METAL-ION RETURN: LIMITS AND SCALING OF THE DEPOSITION RATE

Premises
- Steady state; fixed target voltage, so the yields are constants: Y_g > 0 per gas ion, Y_s > 0 per returning metal ion.
- All ions are singly charged. The total ion flux J = J_g + J_m onto the target is fixed; electron current is not counted.
- A fraction α of sputtered atoms is ionised; a fraction β of these ions returns and sticks.
- The same share of escaping metal reaches the substrate with and without return.

Balance
Let x = αβ and let S be the sputtered flux.
J_m = xS
S = Y_g(J − xS) + Y_s xS, so S = Y_g J/[1 + x(Y_g − Y_s)]
Escaping flux: (1 − x)S. Reference without return: Y_g J.
Relative rate:
R = (1 − αβ)/[1 + αβ(Y_g − Y_s)]
J_g ≥ 0 requires xY_s ≤ 1.

Dimensional analysis
J alone carries a dimension, so the escaping flux is J times a function of pure numbers, and R is independent of J. With Δ = Y_s − Y_g,
R = (1 − x)/(1 − Δx), dR/dx = −(1 − Δ)/(1 − Δx)².
Four numbers reduce to two. Return lowers the rate for Δ < 1, leaves it unchanged at Δ = 1 and raises it for Δ > 1.

Regimes, within xY_s ≤ 1
- Small α or β: R ≈ 1 − (1 − Δ)x − Δ(1 − Δ)x².
- α → 1 at fixed β < 1: R ≈ (1 − β)/(1 − Δβ) + (1 − Δ)β(1 − α)/(1 − Δβ)². Exchange α and β for β → 1.
- Both → 1, Y_s ≤ 1: with ε = 1 − x, R ≈ ε/(1 − Δ) − Δε²/(1 − Δ)².
- Y_s > 1: x ends at 1/Y_s. With η = 1 − xY_s, R ≈ (Y_s − 1)/Y_g + ηY_s(1 − Δ)/Y_g².
- Small Y_g, xY_s < 1: R ≈ (1 − x)/(1 − xY_s) − x(1 − x)Y_g/(1 − xY_s)².
- Large Y_g, or Y_s → 1/x: R ≈ [(1 − x)/(xY_g)][1 − (1 − xY_s)/(xY_g)].
- Small Y_s: R ≈ [(1 − x)/(1 + xY_g)][1 + xY_s/(1 + xY_g)].

Crossovers
The ion-flux ratio is ρ = J_m/J_g = xY_g/(1 − xY_s). Metal and gas ions carry equal current at ρ = 1:
x* = 1/(Y_g + Y_s), Y_g* = 1/x − Y_s, Y_s* = 1/x − Y_g,
where these values are positive and x* ≤ 1.
The rate is halved at x_half = 1/(2 − Δ), if this lies in 0 < x ≤ 1 with xY_s ≤ 1.

Numbers: model Ta target
Assumed: Y_g = 0.6, Y_s = 0.9, α = 0.6, β = 0.7. Given ion current density: 1 A/cm². The results belong to this model.
- x = 0.42, Δ = 0.3, ρ = 0.405.
- R = 0.664; lost return alone (Δ = 0) would give 0.58.
- Escaping flux: 2.49 × 10¹⁸ atoms/(cm² s).
- Crossovers: x* = 0.667, x_half = 0.588; at the model's x, Y_g* = 1.48 and Y_s* = 1.78.

At the assumed α, reaching x* needs β = 1.11, above 1, so raising β alone cannot make metal ions carry half the current. At the assumed β, α = 0.952 suffices.

Second-order expansions against the full formula:
- x = 0.1: R = 0.928; from x → 0, 0.928; from x → 1, 0.790.
- x = 0.9: R = 0.137; from x → 0, 0.200; from x → 1, 0.137.

The full formula for R is compared with its second-order expansions from x → 0 and x → 1, as functions of x at fixed Y_g = 0.6 and Y_s = 0.9. The expansion from x → 0 runs above the full curve and departs from it towards large x; the one from x → 1 runs below and departs towards small x. Their accuracies change order at the marked x_half = 0.588, where the rate is halved.

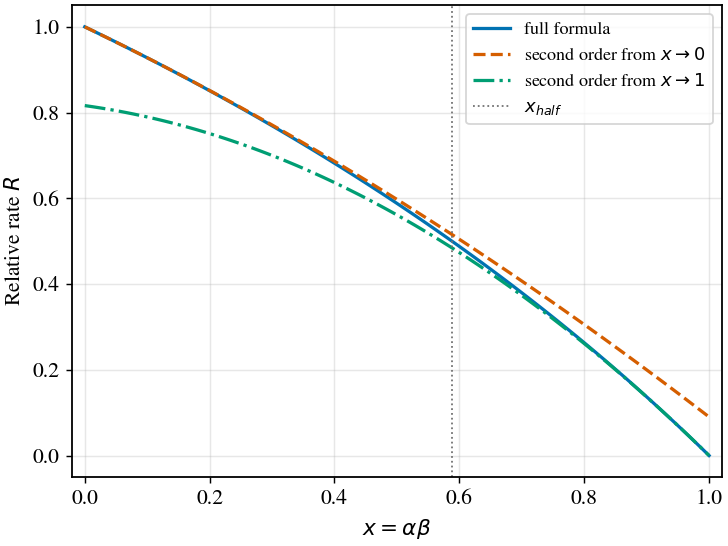

